Dear colleague,

The phase-field run below spreads the interface of your gallium melting front over a width $W$ far larger than the capillary length. The run can still obey the sharp Gibbs–Thomson condition with no kinetic term, provided that the relaxation time is chosen to cancel the effect of heat diffusion inside the spread interface. Below is the problem with its data, then the derivation and the numbers. The material constants are assumed ones for an isotropic model metal, so the answers belong to that model and are not measured properties of gallium.

## The problem

Let $u=(T-T_m)/\Theta$, where $T_m$ is the melting temperature and $\Theta=L/c$ is the latent heat divided by the heat capacity, both per unit volume. The field $\phi$ is $+1$ in the solid and $-1$ in the liquid. Both phases have the same $c$ and the same thermal diffusivity $D$. The model is

$$\tau\,\partial_t\phi=W^2\nabla^2\phi+\phi-\phi^3-\lambda u(1-\phi^2)^2,$$

$$\partial_t u=D\nabla^2u+\tfrac12\,\partial_t\phi .$$

The unit normal points from solid to liquid, $n$ is the distance along it, and $V$ is the front speed along it. Melting therefore means $V<0$. The curvature $\kappa$ is the sum of the two principal curvatures, positive for a solid sphere.

The data are:

- assumed capillary length $d_0$ = 0.15 nm
- assumed diffusivity $D$ = 12 mm²/s
- assumed temperature scale $\Theta$ = 200 K
- chosen interface width $W$ = 5 nm
- a convex patch of solid with both principal radii equal to $R$ = 500 nm
- a melting speed $v=-V$ = 5 m/s at that patch

Find:

1. the $\lambda$ and $\tau$ that give the stated $d_0$ and a vanishing kinetic coefficient $\beta$;
2. the interface temperature relative to $T_m$ at the patch, as seen by the outer temperature field;
3. the same temperature if $\tau$ is doubled while $W$, $\lambda$, $R$ and $v$ are held;
4. the temperature that a probe placed at $\phi=0$ in the tuned run would report.

## Solution

### Scaling and inner equations

Let $\ell$ be the length on which the outer fields and the front shape vary, with $\kappa\sim1/\ell$, $V\sim D/\ell$ and times of order $\ell^2/D$. The expansion parameter is $\varepsilon=W/\ell$, while $\lambda$ and $D\tau/W^2$ are held fixed as $\varepsilon\to0$.

Near the front, set $\eta=n/W$ and let a prime denote $d/d\eta$. In the frame of the front, $\partial_t\to-V\partial_n$, and $\nabla^2\to\partial_n^2+\kappa\,\partial_n$ to the order needed. With $p=WV/D$, which is of order $\varepsilon$, the two equations become

$$\phi''+\phi-\phi^3+\left(\frac{\tau V}{W}+W\kappa\right)\phi'-\lambda u(1-\phi^2)^2=0,$$

$$u''+(p+W\kappa)\,u'=\frac p2\,\phi'.$$

**Order zero.** The heat equation gives $u_0''=0$. An outer gradient of order $1/\ell$ is a slope of order $\varepsilon$ in $\eta$, so $u_0$ is constant. Multiply the phase equation by $\phi_0'$ and integrate over all $\eta$. The terms without $u_0$ form a total derivative whose end values agree at $\phi=\pm1$, which leaves $\tfrac{16}{15}\lambda u_0=0$. Hence $u_0=0$, and the profile centred on the front is

$$\phi_0=-\tanh\frac{\eta}{\sqrt2}.$$

**Heat at first order.** Since $u$ starts at order $\varepsilon$, the term $(p+W\kappa)u'$ is of order $\varepsilon^2$ and drops out. Two integrations of $u''=\tfrac p2\phi_0'$ give

$$u=\bar u+A\eta-\frac p2\sqrt2\,\ln\cosh\frac{\eta}{\sqrt2},$$

where $\bar u$ is the value at $\phi=0$ and $A$ is set by the outer gradients. Far from the front, $\sqrt2\ln\cosh(\eta/\sqrt2)\to|\eta|-\sqrt2\ln2$, so

$$u\to\bar u+\frac p2F+\left(A\mp\frac p2\right)\eta\quad(\eta\to\pm\infty),\qquad F=\sqrt2\,\ln2 .$$

The slope on the solid side exceeds that on the liquid side by $p$. In physical units this is the Stefan condition

$$V=D\left(\partial_nu|_{\rm solid}-\partial_nu|_{\rm liquid}\right).$$

Both outer fields extrapolate to the same value at the front,

$$u_i=\bar u+\frac p2F. \tag{1}$$

### The solvability condition

The first-order correction $\phi_1$ obeys

$$\phi_1''+(1-3\phi_0^2)\phi_1=\lambda u(1-\phi_0^2)^2-\left(\frac{\tau V}{W}+W\kappa\right)\phi_0'.$$

The operator on the left is self-adjoint and annihilates $\phi_0'$, as differentiating the order-zero equation shows. Multiply by $\phi_0'$ and integrate. The left side vanishes, and so does the $A\eta$ term, because it is odd. What remains is

$$\lambda\left(-J\bar u+\frac p2K\right)=\left(\frac{\tau V}{W}+W\kappa\right)I, \tag{2}$$

with

$$I=\int_{-\infty}^{\infty}\phi_0'^2\,d\eta=\frac{2\sqrt2}{3},\qquad J=\int_{-1}^{1}(1-\phi^2)^2\,d\phi=\frac{16}{15},$$

$$K=\sqrt2\int_{-\infty}^{\infty}\frac{\ln\cosh s}{\cosh^6s}\,ds .$$

The variable in $K$ is $s=\eta/\sqrt2$. Solve (2) for $\bar u$ and insert it in (1):

$$u_i=-\frac{I}{J}\frac W\lambda\,\kappa-\frac IJ\left[\frac{\tau}{\lambda W}-\frac{K+JF}{2I}\,\frac WD\right]V .$$

This is the Gibbs–Thomson condition $u_i=-d_0\kappa-\beta V$, with

$$d_0=a_1\frac W\lambda,\qquad \beta=a_1\left[\frac{\tau}{\lambda W}-a_2\frac WD\right],\qquad a_1=\frac IJ=\frac{5\sqrt2}{8},\qquad a_2=\frac{K+JF}{2I}. \tag{3}$$

### The constant $a_2$

Put $t=\tanh s$. An antiderivative of $1/\cosh^6s$ that vanishes at infinity is $t-\tfrac23t^3+\tfrac15t^5-\tfrac8{15}$. Integration by parts, with $ds=dt/(1-t^2)$, gives

$$K=2\sqrt2\int_0^1\left(\frac8{15}-t+\frac{2t^3}3-\frac{t^5}5\right)\frac{t\,dt}{1-t^2}.$$

The factor $1-t$ cancels, and polynomial division leaves

$$K=\frac{2\sqrt2}{15}\int_0^1\left(3t^4-7t^2+8-\frac8{1+t}\right)dt=\sqrt2\left(\frac{188}{225}-\frac{16}{15}\ln2\right).$$

Since $JF=\tfrac{16}{15}\sqrt2\ln2$, the logarithms cancel in the sum:

$$K+JF=\frac{188\sqrt2}{225},\qquad a_2=\frac{47}{75}.$$

In decimals, $a_1$ = 0.8839 and $a_2$ = 0.6267.

### 1. Tuning the run

The first relation in (3) fixes the coupling, and $\beta=0$ then fixes the relaxation time:

$$\lambda=\frac{a_1W}{d_0},\qquad \tau_*=\frac{a_2\lambda W^2}{D}=\frac{a_1a_2W^3}{d_0D}.$$

The coupling is a ratio of lengths:

$\lambda$ = 0.8839 × (5 nm) / (0.15 nm) = 29.5.

The relaxation time is a length squared over a diffusivity:

$\tau_*$ = 0.6267 × 29.5 × (5 nm)² / (12 mm²/s) = 38.5 ps.

If you halve $W$ at the same $d_0$ and $D$, then $\lambda$ halves and $\tau_*$ falls by a factor of eight, to 4.81 ps.

The small quantities of the expansion follow from these values:

| Quantity | Value |
|---|---|
| $W\kappa=2W/R$ | 0.0200 |
| $Wv/D$ | 0.00208 |
| $\lambda Wv/D$ | 0.0614 |
| $\tau_*v/W$ | 0.0385 |

Each is below a tenth, and $\tau v/W$ stays below a tenth when $\tau$ is doubled for part 3.

### 2. Interface temperature in the tuned run

With $\beta=0$ the speed drops out, and $\kappa=2/R$:

$$T_i-T_m=-\Theta\,\frac{2d_0}{R}.$$

$T_i-T_m$ = −(200 K) × 2 × (0.15 nm) / (500 nm) = −120 mK.

The convex solid melts with its interface below $T_m$, by the capillary shift alone.

### 3. Doubling the relaxation time

For $\tau=2\tau_*$ the bracket in (3) equals $a_2W/D$, so

$$\beta=\frac{a_1a_2W}{D}.$$

This is 2.31 × 10⁻⁴ s/m. Because $V=-v$, the kinetic term raises the temperature of a melting front:

$$T_i-T_m=\Theta\left(-\frac{2d_0}{R}+\beta v\right).$$

The kinetic part is $\Theta\beta v$ = 231 mK, and the sum is $T_i-T_m$ = 111 mK. The sign has changed: the interface now sits above $T_m$, although $d_0$, $R$ and $v$ are the same.

If the heat-diffusion term in (3) were left out, the formula $\beta=a_1\tau/(\lambda W)$ would give twice this kinetic coefficient at $2\tau_*$. At $\tau_*$ it would give the value just found in place of zero.

### 4. A probe at $\phi=0$

The temperature in part 2 is the one to which the outer fields extrapolate. The local value at $\phi=0$ is $\bar u$, and (1) with $V=-v$ gives

$$\bar u=u_i+\frac{Wv}{2D}\sqrt2\,\ln2 .$$

The added term corresponds to 204 mK. The probe therefore reports $T-T_m$ = 84.2 mK in the tuned run. That is above $T_m$, while the extrapolated interface temperature is below it. To test the Gibbs–Thomson condition in your run, fit the temperature on either side outside the spread interface and extend the fit to the contour $\phi=0$; a direct reading at the contour contains the extra term.

The temperature in the tuned run follows the outer fields away from the front, but at $\phi=0$ it passes above the point where their extensions meet, and $T_m$ lies between the two values. The curves show the first-order inner solution and its outer limits against the distance $n$, with the solid on the left, for $W$ = 5 nm, $R$ = 500 nm, $v$ = 5 m/s and the assumed material constants. The slope $A$, which the problem leaves open, is chosen here as $Wv/(2D)$, so that the outer field in the solid has no gradient.

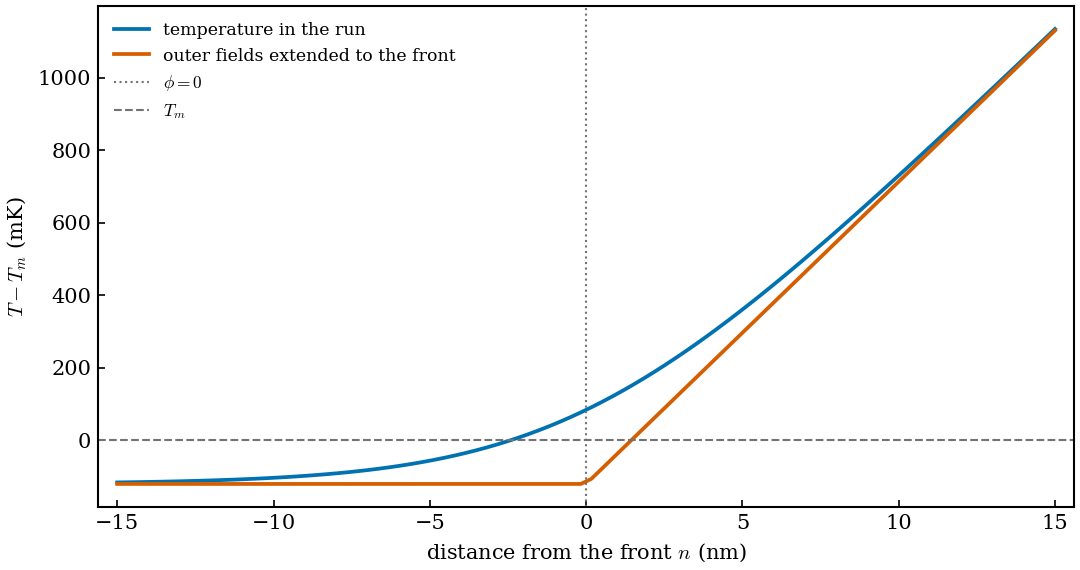

